Isolated hydroxyl groups and bidentate binding of HfCl₄: limits and scaling

Problem

A lightly hydroxylated thermal oxide receives a dose of HfCl₄. Find the fraction of OH groups that have no partner within reach, and the largest share of adsorption events that can bind to two OH groups at the start of the dose. Give the dimensionless groups, the small and large regimes with their leading corrections, the crossovers, and numbers for a model surface.

Premises

(a) The OH groups are immobile points on an unbounded plane and form a homogeneous Poisson pattern of areal density c. The number in a region of area A has a Poisson distribution with mean cA, and disjoint regions are independent.

(b) An adsorption event is the irreversible formation of a first bond,

≡Si–OH + HfCl₄ → ≡Si–O–HfCl₃ + HCl.

It occurs at the same rate k₁ on every unreacted OH group, whatever its surroundings. Adsorbed fragments block no other groups.

(c) A partner is another unreacted OH group within a distance d, the reach, of the group that formed the first bond. Reaction with a partner gives the bidentate fragment (≡Si–O)₂HfCl₂ and a second HCl. No third bond forms, and the oxide offers no other reactive site.

(d) The second bond forms at a rate k₂ per partner. It competes with a first-order step of rate k₃ that locks the fragment in its singly bound form. Events are classified by their final outcome.

(e) The limit k₁/k₃ → 0 is taken, so the outcome of one event is settled before another occurs nearby.

Solution

1. Dimensional analysis

The quantities are c, d, k₁, k₂, k₃ and the dose time t. Six quantities built from length and time give four independent dimensionless groups. Premise (e) removes k₁/k₃, which leaves

x = πd²c,  κ = k₂/k₃,  τ = k₁t.

Here x is the mean number of groups in a disc of radius d, κ measures the speed of the second bond, and τ is the reduced dose. The start of the dose means τ → 0.

Every share of events is a function of x, κ and τ. Density and reach therefore enter through the product d²c: doubling the reach has the same effect as multiplying the density by four. A fraction that describes the unreacted surface involves no rate and is a function of x alone.

2. The isolated fraction and the ceiling on bidentate binding

Choose an OH group. By the independence in (a), its presence does not change the distribution of the others. The probability that it has n partners is

pₙ = e⁻ˣ xⁿ/n!,

with mean ⟨n⟩ = x and second moment ⟨n²⟩ = x + x². The isolated fraction is the term n = 0:

f = exp(−πd²c) = e⁻ˣ.  (1)

As a check, scatter N other groups independently over an area N/c that contains the disc. Each misses the disc with probability 1 − x/N, and (1 − x/N)ᴺ tends to e⁻ˣ as N → ∞.

At the start of the dose no group has been consumed, and by (b) each is equally likely to receive the first bond. A share f of the events thus falls on isolated groups and stays singly bound. The initial bidentate share B₀ obeys

B₀ ≤ P,  P = 1 − exp(−πd²c).  (2)

The ceiling P is reached if every fragment that has a partner binds to one.

With d replaced by r, P is also the probability that the nearest neighbour lies within a distance r. Its derivative, 2πcr exp(−πcr²), is the distribution of the nearest-neighbour distance, whose mean is ℓ = 1/(2√c). Hence x = (π/4)(d/ℓ)², so x compares the reach with the mean spacing of nearest neighbours.

3. Small and large density or reach

For x ≪ 1, expansion of the exponential gives

P = x − x²/2 + O(x³) = πd²c [1 − πd²c/2 + O(x²)].  (3)

The ceiling is linear in c and quadratic in d. The correction is negative because x counts partners, whereas P counts groups with at least one partner: the groups with two partners, a fraction x²/2 to leading order, are counted twice in x. Taylor's theorem with remainder gives x − x²/2 < P < x for every x > 0, so (x − P)/x is less than x/2.

For x ≫ 1, P tends to 1 and the correction is −e⁻ˣ. This falls faster than any power of 1/x, exponentially in c and as a Gaussian in d. By (1), doubling c turns f into f², and doubling d turns it into f⁴.

The local scaling exponents join the two regimes:

s = ∂ ln P/∂ ln c = x/(eˣ − 1),  ∂ ln P/∂ ln d = 2s.  (4)

For small x, s = 1 − x/2 + O(x²). For large x, s = x e⁻ˣ(1 + e⁻ˣ + …). Since 1/s = 1 + x/2 + x²/6 + … increases with x, the exponent s falls monotonically from 1 to 0. At any x, a small relative change in d moves P twice as much as the same relative change in c.

4. Crossovers

Four criteria mark the passage between the regimes.

(i) At fixed c, ∂²P/∂d² = 2πc(1 − 2x)e⁻ˣ. The ceiling rises most steeply with reach at x = 1/2.

(ii) Half of the groups are isolated, f = P = 1/2, at x = ln 2.

(iii) The asymptotes P = x and P = 1 meet at x = 1. The areal density of isolated groups, c e⁻ˣ, has the derivative (1 − x)e⁻ˣ with respect to c at fixed d. It therefore peaks at the same point, with the value 1/(eπd²).

(iv) Among groups that have a partner, the share with a single partner is p₁/P = x/(eˣ − 1) = s. Groups with several partners become the majority of these when s falls below 1/2. This happens at the positive root of eˣ = 1 + 2x, which is x = 1.256.

A crossover at a value x lies at the density x/(πd²) for fixed reach, or at the reach √(x/(πc)) for fixed density.

5. Slow and fast second bond

A fragment with n partners forms its second bond at the total rate nk₂ and is locked at the rate k₃. The second bond comes first with probability nκ/(1 + nκ). Averaging over n gives

B₀ = Σ pₙ nκ/(1 + nκ),  summed over n ≥ 1.  (5)

Each factor nκ/(1 + nκ) is less than 1 and increases to 1 as κ → ∞. Thus P is the least upper bound of B₀ over all κ.

Slow second bond. For κ(1 + x) ≪ 1, insert nκ − n²κ² + … and use the moments of part 2:

B₀ = κx [1 − κ(1 + x) + O(κ²)].

Fast second bond. For κ ≫ 1, insert 1 − 1/(nκ) + …:

B₀ = P − g(x)/κ + O(1/κ²),  g(x) = e⁻ˣ Σ xⁿ/(n·n!),  (6)

where the sum again runs over n ≥ 1. The leading terms κx and P meet at the crossover κ* = P/x. This tends to 1 for small x and to 1/x for large x, where many partners share the work of closing the bond.

Small x at fixed κ. The terms n = 1 and n = 2 of (5), with p₁ = x − x² + … and p₂ = x²/2 + …, give

B₀ = [κx/(1 + κ)] [1 − κx/(1 + 2κ) + O(x²)].

This reduces to (3) as κ → ∞.

Large x at fixed κ. Write 1 − B₀ = ⟨1/(1 + nκ)⟩ and expand about n = x. The linear term averages to zero and the variance of n is x, so

1 − B₀ = 1/(1 + κx) + κ²x/(1 + κx)³ + O(1/x³).

At finite κ the singly bound share thus falls as 1/(κx), while the isolated fraction falls as e⁻ˣ. At sufficiently large x, locking accounts for more singly bound fragments than isolation does.

The initial bidentate share rises with x but stays below the ceiling P, and the slower the second bond, the further it lags behind. The curves show the sum (5) for κ = 0.1, 1 and 10, together with P, on a logarithmic x axis. The gap between P and 1 is the share of events on isolated groups, while the gap between each curve and P is the share lost to locking, which remains visible after the first gap has closed.

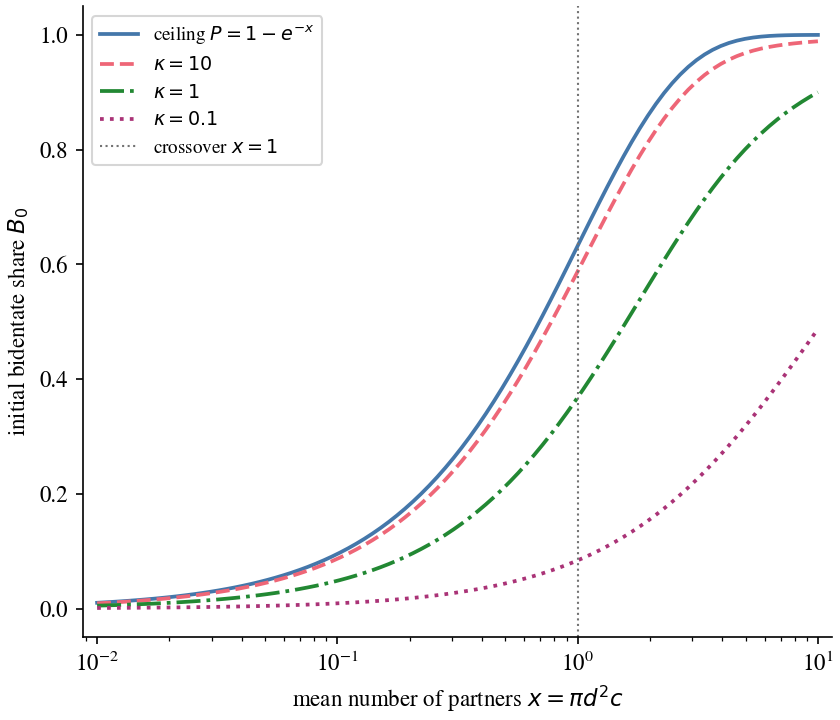

6. Small and large dose

Take κ → ∞ in this part. Join any two groups that lie within d of each other, so that the pattern splits into clusters that react independently.

To first order in x, the clusters are single groups, of density c(1 − x), and pairs, of density cx/2. A single group survives with probability exp(−τ). A pair can be hit at either end, survives with probability exp(−2τ), and yields one bidentate fragment. The bidentate share of all events up to the dose τ is therefore

B(τ) = (x/2)[1 − exp(−2τ)]/[1 − exp(−τ)] + O(x²)
= (x/2)[1 + exp(−τ)] + O(x²).  (7)

To this order, B = x(1 − τ/2 + …) for τ ≪ 1, while for τ ≫ 1 it approaches x/2 with the correction (x/2)exp(−τ). The initial tangent meets the plateau at τ = 1. The share halves because a pair attracts events at twice the rate of a single group but supplies one event in all.

A bound at saturation holds for any x. Let σ₁ and σ₂ be the areal densities of singly and doubly bound fragments. All groups are consumed, so σ₁ + 2σ₂ = c, and the hafnium uptake is σ₁ + σ₂ = c − σ₂. Each bidentate fragment uses two groups that were not isolated, so σ₂ ≤ cP/2. The saturated share obeys

B∞ = σ₂/(c − σ₂) ≤ P/(2 − P) = tanh(x/2),  (8)

which is less than P. The uptake lies between c(1 − P/2) and c.

The correction of order x² to B∞ requires the clusters of two and three groups. Two discs of radius d whose centres are r apart overlap in the area

L(r) = 2d² arccos(r/(2d)) − (r/2)√(4d² − r²).

Let q be the probability that two partners of a given group are out of reach of each other. Averaging the overlap over the position of one partner gives

1 − q = (πd²)⁻² ∫ L(r) 2πr dr,  from r = 0 to d,

so that q = 3√3/(4π) = 0.413.

Two groups within reach form a pair cluster if the union of their discs holds no third group. The union has the area 2πd² − L(r), with mean πd²(1 + q). Expanding the probability that it is empty gives the density of pairs, (c/2)[x − (1 + q)x²].

Groups with two partners have the density cx²/2 to leading order. A share q of them are centres of open chains. The rest are corners of triangles, each triangle being counted three times. The density of triples is therefore cx²[q/2 + (1 − q)/6] = cx²(1 + 2q)/6. As a check, twice the pair density plus three times the triple density is c(x − x²/2), in agreement with (3).

Each pair and each triple yields one bidentate fragment. Adding the two densities and using the definition of B∞ gives

σ₂/c = x/2 − (2 + q)x²/6 + O(x³),
B∞ = x/2 − (1 + 2q)x²/12 + O(x³).  (9)

7. Numbers for HfCl₄ on the model oxide

Assume an OH density c = 0.5 nm⁻², a reach d = 0.4 nm and a rate ratio κ = 10. All three are assumed parameters, and the results below belong to this model.

The mean nearest-neighbour distance is ℓ = 0.707 nm, and x = 0.251. Equations (1) and (2) give

isolated fraction f = 0.778,
largest initial bidentate share P = 0.222.

The first term of (3) gives 0.251, and the first two terms give 0.220. The local exponents (4) are 0.880 for density and 1.76 for reach.

At the same reach, other densities give:

c = 0.1 nm⁻²:  x = 0.0503,  f = 0.951,  P = 0.0490
c = 1 nm⁻²:  x = 0.503,  f = 0.605,  P = 0.395
c = 2 nm⁻²:  x = 1.01,  f = 0.366,  P = 0.634
c = 5 nm⁻²:  x = 2.51,  f = 0.0810,  P = 0.919

The crossovers of part 4 are reached by changing either c or d, with the other held at its assumed value:

(i) x = 1/2:  c = 0.995 nm⁻² or d = 0.564 nm
(ii) x = ln 2:  c = 1.38 nm⁻² or d = 0.664 nm
(iii) x = 1:  c = 1.99 nm⁻² or d = 0.798 nm
(iv) x = 1.256:  c = 2.50 nm⁻² or d = 0.894 nm

The model surface lies on the dilute side of all four.

The assumed κ exceeds the crossover κ* = 0.884. The sum (5) gives B₀ = 0.203, and the expansion (6), with g = 0.208, gives 0.201. A singly bound fragment keeps three chlorine atoms and a bidentate fragment keeps two, so the initial Cl/Hf ratio is 3 − B₀ = 2.80. Its lower bound over all κ is 3 − P = 2.78.

For a saturating dose with κ → ∞, the expansion (9) through order x² gives B∞ ≈ 0.116, below the bound (8) of 0.125. To the same order the hafnium uptake of the dose is 0.450 nm⁻², which lies between the bounds 0.444 nm⁻² and 0.5 nm⁻².